# Pushing a silicon nitride particle ahead of a silicon front

**Question.** A planar silicon front rises at speed $V$ beneath a compact silicon nitride sphere of radius $R$. How does the critical speed for engulfment respond when I change one parameter?

## Premises

The sphere exceeds the melt in density by $\Delta\rho>0$. The melt has viscosity $\mu$, does not slip, and has the crystal's density. I keep the front planar and omit inertia, convection and Brownian motion. The gap $h\ll R$ has a minimum value $d$; a sphere driven below it counts as engulfed. The van der Waals force is nonretarded and repulsive, and $A>0$ is the magnitude of the Hamaker constant.

## Force balance

At distance $r$ from the axis the film thickness is $H=h+r^2/2R$. Integrating the disjoining pressure $A/6\pi H^3$ over the plane gives the upward force $AR/6h^2$. If the sphere rises at speed $U$ relative to the crystal, Reynolds' lubrication equation gives the pressure $-3\mu UR/H^2$, which integrates to the drag $6\pi\mu UR^2/h$. With gravitational acceleration $g$,

$$\frac{AR}{6h^2}=\frac{6\pi\mu UR^2}{h}+\frac43\pi R^3\Delta\rho\,g,$$

so

$$U(h)=\frac{A}{36\pi\mu Rh}-\frac{2R\,\Delta\rho\,g\,h}{9\mu}.$$

The gap obeys $\dot h=U(h)-V$, and $U$ decreases with $h$. For $V<U(d)$ the gap settles at a stable value above $d$; for $V>U(d)$ it closes. The critical speed is therefore

$$V_c=\frac{A}{36\pi\mu Rd}-\frac{2R\,\Delta\rho\,g\,d}{9\mu}=V_0(1-G),$$

where $V_0$ is the first term and $G=8\pi\Delta\rho\,gR^2d^2/A$ is the ratio of buoyant weight to repulsion at $h=d$.

## Predictions by reasoning

I start from $0<G<1$.

- **Viscosity doubled.** Drag per unit speed doubles while the driving force stays, so $V_c$ halves.
- **Hamaker constant doubled.** Repulsion doubles against unchanged weight, so $V_c$ more than doubles.
- **Excess density doubled, or gravity removed.** One weight is added or subtracted, so $V_c$ falls or rises by equal amounts.
- **Radius doubled.** Repulsion, drag per unit speed and weight grow by 2, 4 and 8. The first two halve $V_0$, and $G$ grows fourfold, so $V_c$ falls by more than half.
- **Minimum gap doubled.** The three factors are 1/4, 1/2 and 1. Their proportions match those for the doubled radius, so the response is the same.

## Calculation

I take $R$ = 20 µm and $g$ = 9.81 m/s². I assume $A$ = 10⁻²⁰ J, $\mu$ = 0.0008 Pa s, $\Delta\rho$ = 700 kg/m³ and $d$ = 5 nm, so the results belong to this model. They give $V_0$ = 1.11 µm/s, $G$ = 0.173 and $V_c$ = 0.914 µm/s. A prime marks the value after a change.

| Change | $V_c'/V_0$ | $V_c'$ (µm/s) | $V_c'/V_c$ |
|---|---|---|---|
| $\mu\to2\mu$ | $(1-G)/2$ | 0.457 | 0.500 |
| $A\to2A$ | $2-G$ | 2.02 | 2.21 |
| $\Delta\rho\to2\Delta\rho$ | $1-2G$ | 0.724 | 0.791 |
| $g\to0$ | $1$ | 1.11 | 1.21 |
| $R\to2R$ | $(1-4G)/2$ | 0.171 | 0.187 |
| $d\to2d$ | $(1-4G)/2$ | 0.171 | 0.187 |

Each prediction holds. Since $G\propto R^2$, the critical speed vanishes at

$$R_*=\frac{R}{\sqrt G}=\frac1d\sqrt{\frac{A}{8\pi\Delta\rho\,g}},$$

here 48.1 µm. Tripling my radius exceeds $R_*$: the weight then overcomes the repulsion at the minimum gap, and the sphere is engulfed at any upward front speed.

How does each change shift the largest radius that the front can push? The plot shows $V_c$ against $R$ for the reference values $A$ = 10⁻²⁰ J, $\mu$ = 0.0008 Pa s, $\Delta\rho$ = 700 kg/m³ and $d$ = 5 nm and for one change at a time; where a curve lies below zero, the sphere is engulfed at any upward speed. Doubling $\mu$ leaves the zero at $R_*$, doubling $A$ moves it out to 68.1 µm, doubling $\Delta\rho$ or $d$ moves it in to 34.0 or 24.1 µm, and without gravity $V_c$ falls as $1/R$ and never vanishes.

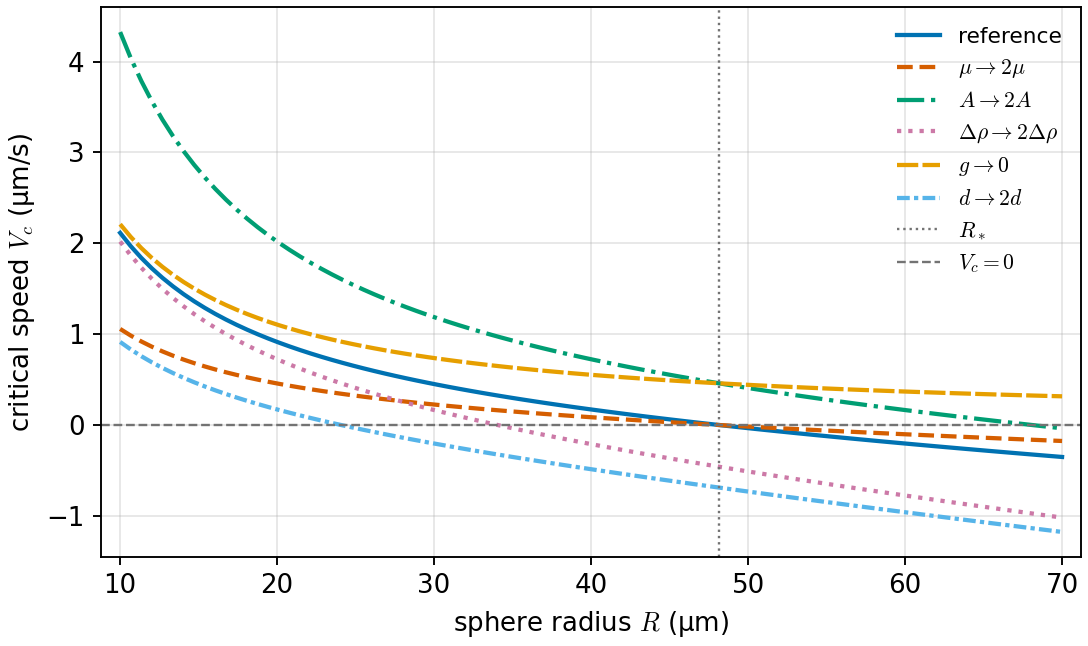

